\section*{Appendix: The commensurate--incommensurate point of the Rice model}

\subsection*{Model and premises}

An electron pocket (operators $a$) and a hole pocket (operators $b$) are centred at points of the Brillouin zone that differ by a commensurate vector $\mathbf Q_0$, half a reciprocal lattice vector. We measure each wave vector from the centre of its own pocket, measure energies from the chemical potential, and set $k_B=1$ until the numerical illustration. The dispersions are
\begin{equation}
\epsilon_a(\mathbf k)=\xi_{\mathbf k}-\mu,\qquad
\epsilon_b(\mathbf k)=-\xi_{\mathbf k}-\mu,\qquad
\xi_{\mathbf k}=\hbar v\,(|\mathbf k|-k_F).
\label{eq:bands}
\end{equation}
The two Fermi spheres have radii $k_F\pm\mu/\hbar v$, so $\mu$ measures the nesting mismatch. We consider a spin density wave of wave vector $\mathbf Q_0+\mathbf q$, called commensurate if $\mathbf q=0$. The premises are the following.

(i) The pockets interact through a contact repulsion $U\int d^3R\;n_a(\mathbf R)\,n_b(\mathbf R)$, with $U>0$, which is decoupled in the spin channel in the Hartree--Fock approximation. Uniform Hartree shifts are included in Eq.~\eqref{eq:bands}.

(ii) The interaction acts in the shell $|\xi|<W$, where the density of states $N$ per volume, spin and pocket is constant. The scales obey $T,\,|\mu|,\,\hbar vq\ll W\ll\hbar vk_F$, and terms that vanish with these ratios are dropped.

(iii) A reservoir of other bands holds $\mu$ independent of temperature.

(iv) The N\'eel temperature $T_N$ is defined as the highest temperature at which the paramagnet becomes unstable to a wave of infinitesimal amplitude, with $\mathbf q$ free.

\subsection*{Instability condition}

The Hamiltonian conserves momentum and the particle number of each pocket, so waves with different $\mathbf q$ do not mix at second order in their amplitudes, and one wave suffices. With $\sigma=\pm1$ for the spin, define its amplitude by $U\langle b_\sigma^\dagger(\mathbf R)a_\sigma(\mathbf R)\rangle=\sigma\Delta e^{-i\mathbf q\cdot\mathbf R}$. In a volume $\mathcal V$ the decoupling gives
\begin{equation}
H=H_0-\sum_{\mathbf k\sigma}\sigma\left(\Delta\,a^\dagger_{\mathbf k-\mathbf q/2,\sigma}b_{\mathbf k+\mathbf q/2,\sigma}+\mathrm{h.c.}\right)+\frac{2\mathcal V|\Delta|^2}{U},
\end{equation}
where $H_0$ is the band Hamiltonian. Let $u$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. By premise (ii), $\xi_{\mathbf k\pm\mathbf q/2}=\xi\pm\hbar vqu/2$, so the two coupled states have energies $\xi-h$ and $-\xi-h$, with
\begin{equation}
h=\mu+\tfrac12\hbar vqu .
\end{equation}
Each $2\times2$ block has eigenvalues $E_\pm=-h\pm\sqrt{\xi^2+|\Delta|^2}$, and the grand potential per volume is
\begin{equation}
\Omega=\frac{2|\Delta|^2}{U}-2NT\int_{-W}^{W}d\xi\,\Big\langle\sum_\pm\ln\left(1+e^{-E_\pm/T}\right)\Big\rangle ,
\end{equation}
where from now on $\langle\cdots\rangle=\frac12\int_{-1}^1du\,(\cdots)$ is the average over the Fermi sphere. To order $|\Delta|^2$ the levels shift by $\pm|\Delta|^2/2|\xi|$. Each shift enters $\Omega$ weighted by the Fermi function $f(E)=\frac12[1-\tanh(E/2T)]$, which gives
\begin{equation}
\Omega=\Omega_0+2\left(\frac1U-\chi\right)|\Delta|^2+O(|\Delta|^4),\qquad
\chi=N\Big\langle\int_0^W K(\xi,h)\,d\xi\Big\rangle ,
\label{eq:omega}
\end{equation}
\begin{equation}
K(\xi,h)=\frac{1}{2\xi}\left[\tanh\frac{\xi+h}{2T}+\tanh\frac{\xi-h}{2T}\right].
\end{equation}
The paramagnet is stable against the wave while $U\chi<1$.

For $h=0$, integration by parts and the integral $\int_0^\infty\ln t\,\operatorname{sech}^2t\,dt=\ln(\pi/4)-\gamma$, with $\gamma$ Euler's constant, give
\begin{equation}
\int_0^WK(\xi,0)\,d\xi=\ln\frac{2e^\gamma W}{\pi T}.
\label{eq:log}
\end{equation}
The instability at perfect nesting, $\mu=q=0$, therefore occurs at
\begin{equation}
T_{N0}=\frac{2e^\gamma}{\pi}\,W e^{-1/NU}.
\label{eq:T0}
\end{equation}

For $h\neq0$, insert the expansion $\tanh(E/2T)=4T\sum_{n\ge0}E/(\omega_n^2+E^2)$, where $\omega_n=2\pi T\nu_n$ and $\nu_n=n+\frac12$. Combining the partial fractions yields
\begin{equation}
K(\xi,h)=4T\sum_{n\ge0}\operatorname{Re}\frac{1}{(\omega_n+ih)^2+\xi^2}.
\end{equation}
The terms of $K(\xi,h)-K(\xi,0)$ fall off as $(\omega_n^2+\xi^2)^{-2}$, so in this difference we may send $W\to\infty$ and integrate term by term. With $\int_0^\infty d\xi/(w^2+\xi^2)=\pi/2w$ for $\operatorname{Re}w>0$, and with $y=h/2\pi T$,
\begin{equation}
\int_0^\infty\left[K(\xi,h)-K(\xi,0)\right]d\xi=\sum_{n\ge0}\left[\frac{\nu_n}{\nu_n^2+y^2}-\frac1{\nu_n}\right].
\label{eq:diff}
\end{equation}
The series $\psi(z)=-\gamma+\sum_{n\ge0}[(n+1)^{-1}-(n+z)^{-1}]$ for the digamma function identifies the right side as $g(0)-g(y)$, where
\begin{equation}
g(y)\equiv\operatorname{Re}\psi\left(\tfrac12+iy\right)=\psi\left(\tfrac12\right)+\sum_{n\ge0}\left[\frac1{\nu_n}-\frac{\nu_n}{\nu_n^2+y^2}\right].
\label{eq:g}
\end{equation}
This series shows that $g$ is even and increases without bound with $|y|$. Equations \eqref{eq:omega}, \eqref{eq:log}, \eqref{eq:T0} and \eqref{eq:diff} combine to
\begin{equation}
\frac1N\left(\frac1U-\chi\right)=\ln\frac{T}{T_{N0}}+\Big\langle g\Big(\frac{h}{2\pi T}\Big)\Big\rangle-g(0).
\label{eq:coef}
\end{equation}
Setting this to zero gives the Fulde--Ferrell--Larkin--Ovchinnikov (FFLO) equation
\begin{equation}
\ln\frac{T}{T_{N0}}=\psi\left(\tfrac12\right)-\left\langle\operatorname{Re}\psi\left(\frac12+i\,\frac{\mu+\hbar\mathbf v\cdot\mathbf q/2}{2\pi T}\right)\right\rangle ,
\label{eq:fflo}
\end{equation}
with $\mathbf v=v\mathbf k/|\mathbf k|$. It is independent of the direction of $\mathbf q$ and, by the substitution $u\to-u$, even in $\mu$.

\subsection*{The optimal wave vector}

Introduce $r=|\mu|/2\pi T$ and $s=\hbar vq/4\pi T$. The average in Eq.~\eqref{eq:fflo} becomes
\begin{equation}
G(r,s)=\frac1{2s}\int_{r-s}^{r+s}g(y)\,dy
=\frac{1}{2s}\Big[\operatorname{Im}\ln\Gamma\left(\tfrac12+iy\right)\Big]_{y=r-s}^{y=r+s},
\label{eq:G}
\end{equation}
with the branch of $\ln\Gamma$ that is continuous in $y$. At given $T$ and $\mu$, the least stable wave is the one that minimises $G$ over $s$. Since $\langle u^2\rangle=1/3$ and $\langle u^4\rangle=1/5$,
\begin{equation}
G(r,s)=g(r)+\frac{g''(r)}{6}\,s^2+\frac{g^{(4)}(r)}{120}\,s^4+O(s^6).
\label{eq:expand}
\end{equation}
Write $\nu_n+ir=|z_n|e^{i\theta_n}$. Differentiation of Eq.~\eqref{eq:g} gives
\begin{equation}
g''(r)=2\sum_{n\ge0}c_n,\qquad
c_n=\frac{\nu_n(\nu_n^2-3r^2)}{(\nu_n^2+r^2)^3},\qquad
g'''(r)=-6\sum_{n\ge0}\frac{\sin4\theta_n}{|z_n|^4}.
\end{equation}
For $0<r<1/2$ every $\theta_n$ lies between $0$ and $\pi/4$, so $g''$ decreases strictly. Because $g''(0)=14\zeta(3)$ is positive and $g''(1/3)=-1.11$ is negative, $g''$ has a single zero in this interval, and it lies below $1/3$:
\begin{equation}
\operatorname{Re}\psi''\left(\tfrac12+ir_*\right)=0,\qquad r_*=0.3041.
\label{eq:rstar}
\end{equation}
For $r_*<r\le1/2$ the point $s=0$ is a local maximum of $G$, and the optimal $q$ is nonzero.

It remains to exclude a lower minimum at finite $s$ when $r\le r_*$. Equation \eqref{eq:G} can be written as
\begin{equation}
G(r,s)-g(r)=\frac1{2s}\int_0^sD(t)\,dt,\qquad D(t)=g(r+t)+g(r-t)-2g(r).
\end{equation}
Bringing the terms of Eq.~\eqref{eq:g} with the same $n$ to a common denominator gives
\begin{equation}
D(t)=2t^2\sum_{n\ge0}\frac{1}{\rho_n}\left[c_n+\frac{\nu_nt^2}{(\nu_n^2+r^2)^3}\right],\qquad
\rho_n=1+\frac{2(\nu_n^2-r^2)t^2+t^4}{(\nu_n^2+r^2)^2}.
\end{equation}
Take $r\le1/3$. The ratio $(\nu_n^2-r^2)/(\nu_n^2+r^2)^2$ lies between $0$ and $4/9$ for $n\ge1$. For $n=0$ it decreases with $r$ and still exceeds $1$ at $r=1/3$. The coefficient of $t^4$ in $\rho_n$ decreases with $n$, and hence $1\le\rho_n\le\rho_0$. Moreover $c_n>0$ for $n\ge1$. For $t>0$ it follows that
\begin{equation}
D(t)>2t^2\sum_{n\ge0}\frac{c_n}{\rho_n}\ge\frac{t^2g''(r)}{\rho_0}.
\end{equation}
The right side is non-negative for $r\le r_*$, so throughout that range $s=0$ is the unique global minimum of $G$.

How does the optimal wave vector leave $\mathbf Q_0$ as $r$ grows? The figure shows $G(r,s)-g(r)$ from Eq.~\eqref{eq:G} against $s$ at four fixed values of $r$, with negative values where an incommensurate wave is favoured over the commensurate one. The minimum lies at $s=0$ for $r=0.2$, flattens to a quartic one at $r_*=0.304$, and has moved to $s=0.376$ for $r=0.4$ and to $s=0.562$ for $r=0.5$.

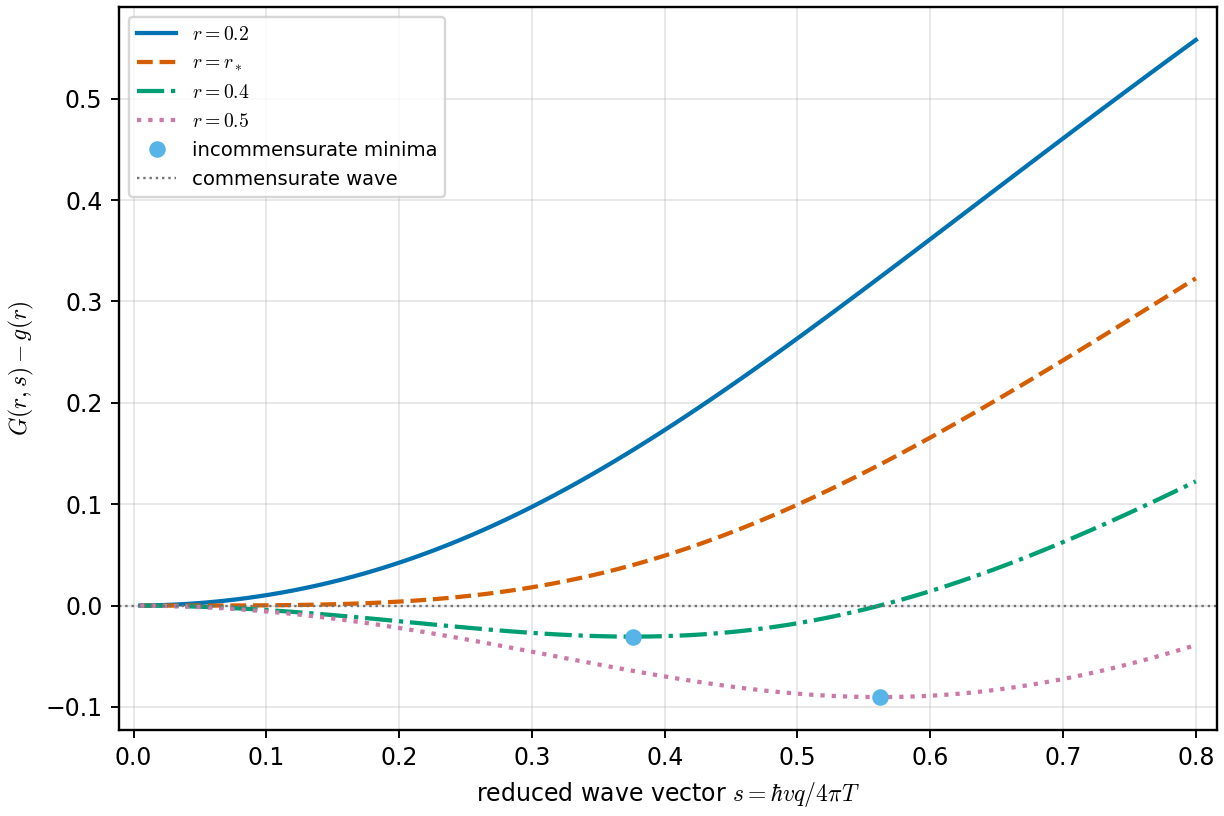

\subsection*{The commensurate--incommensurate point}

Define
\begin{equation}
\Phi(r)=\min_{s\ge0}G(r,s)-g(0),\qquad M(r)=2\pi r\,T_{N0}\,e^{-\Phi(r)} .
\end{equation}
For $\mu\ne0$ the minimum of Eq.~\eqref{eq:coef} over $q$ equals $\ln[|\mu|/M(r)]$. Cooling at fixed $\mu$ raises $r$ from zero, so the instability occurs at the smallest $r$ for which $M(r)=|\mu|$. As long as $M$ increases, the N\'eel line is therefore given parametrically by
\begin{equation}
T_N=T_{N0}\,e^{-\Phi(r)},\qquad|\mu|=M(r).
\label{eq:line}
\end{equation}
Along it $T_N$ falls with increasing $r$, because $g(r)$ increases and $\partial_rG=[g(r+s)-g(|r-s|)]/2s>0$ for $r,s>0$.

For $r\le r_*$ we have $\Phi=g(r)-g(0)$, so $d\ln M/d\ln r=1-rg'(r)$. In this range $g''\ge0$, and $rg'(r)$ is bounded by its end value
\begin{equation}
\kappa=r_*g'(r_*)=0.860<1 .
\end{equation}
Thus $M$ rises monotonically from zero to $\mu_*=M(r_*)$, and the instability is commensurate for $|\mu|\le\mu_*$. This branch ends at
\begin{equation}
\frac{T_*}{T_{N0}}=e^{g(0)-g(r_*)}=0.561,\qquad
\frac{\mu_*}{T_*}=2\pi r_*=1.91,\qquad
\frac{\mu_*}{T_{N0}}=1.073.
\label{eq:point}
\end{equation}

At $r_*$ the minimum at $s=0$ is unique, and $G\to\infty$ as $s\to\infty$. The optimal $s$ therefore tends to zero as $r\to r_*$ from above, and Eq.~\eqref{eq:expand} determines it. With $g'''(r_*)=-42.7$ and $g^{(4)}(r_*)=319>0$, minimisation gives, to leading order in $r-r_*$,
\begin{equation}
s^2=-\frac{10\,g''(r)}{g^{(4)}(r)}=A\,(r-r_*),\qquad A=-\frac{10\,g'''(r_*)}{g^{(4)}(r_*)}=1.34.
\end{equation}
The resulting decrease of $G$ is $5g''(r)^2/6g^{(4)}(r)$, which is of second order in $r-r_*$. Hence $\Phi$ and $M$ have continuous slopes at $r_*$, and $|\mu|/\mu_*-1=(1-\kappa)(r-r_*)/r_*$ to first order. Eliminating $r$ gives
\begin{equation}
\hbar vq=B\,T_*\sqrt{\frac{|\mu|}{\mu_*}-1},\qquad B=4\pi\sqrt{\frac{Ar_*}{1-\kappa}}=21.4
\end{equation}
for $|\mu|\to\mu_*$ from above. Under premises (i)--(iv), the optimal wave vector thus leaves $\mathbf Q_0$ continuously, with a square-root onset, when $T_N$ falls below $0.56\,T_{N0}$, at which point $|\mu|=1.91\,T_N$.

\subsection*{Numerical illustration}

Consider a rigid-band model of Cr$_{1-x}$Mn$_x$ and Cr$_{1-x}$V$_x$. We assume that each Mn atom adds one electron and each V atom removes one, and that the total density of states $N_t$ per atom, including both spins and the reservoir, is constant. Then
\begin{equation}
\mu(x)=\mu_0\pm\frac{x}{N_t},
\label{eq:doping}
\end{equation}
with the upper sign for Mn. The assumed parameters, all independent of $x$, are $k_BT_{N0}=50$~meV (that is, $T_{N0}=580$~K), $\mu_0=-55$~meV, $N_t=2$~eV$^{-1}$ and $v=300$~km/s. The results below are those of this model.

Equation \eqref{eq:point} gives $T_*=326$~K and $\mu_*=53.6$~meV. Since $\mu_0<-\mu_*$, Mn moves the host towards the commensurate branch, which it reaches at
\begin{equation}
x_*=N_t\,(|\mu_0|-\mu_*)=0.27\,\% .
\end{equation}
For $r>r_*$ we minimise Eq.~\eqref{eq:G} numerically by solving $\partial_sG=0$, that is, $g(r+s)+g(r-s)=2G(r,s)$. On a grid of $r$ extending to $1/2$ the resulting $M(r)$ increases, and Eqs.~\eqref{eq:line} and \eqref{eq:doping}, with $q=4\pi k_BT_Ns/\hbar v$, give the following points of the N\'eel line.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$r$ & $s$ & $|\mu|$ (meV) & solute & $x$ (\%) & $T_N$ (K) & $q$ (nm$^{-1}$)\\
\hline
0.2 & 0 & 46.9 & Mn & 1.6 & 433 & 0\\
0.304 & 0 & 53.6 & Mn & 0.27 & 326 & 0\\
0.4 & 0.376 & 55.8 & V & 0.15 & 257 & 0.53\\
0.5 & 0.562 & 57.5 & V & 0.50 & 212 & 0.65\\
\hline
\end{tabular}
\end{center}

The undoped model lies between the second and third rows, so its instability is incommensurate. Over the tabulated range, V lowers $T_N$ and increases $q$, whereas Mn raises $T_N$ and brings $q$ to zero at $x_*$.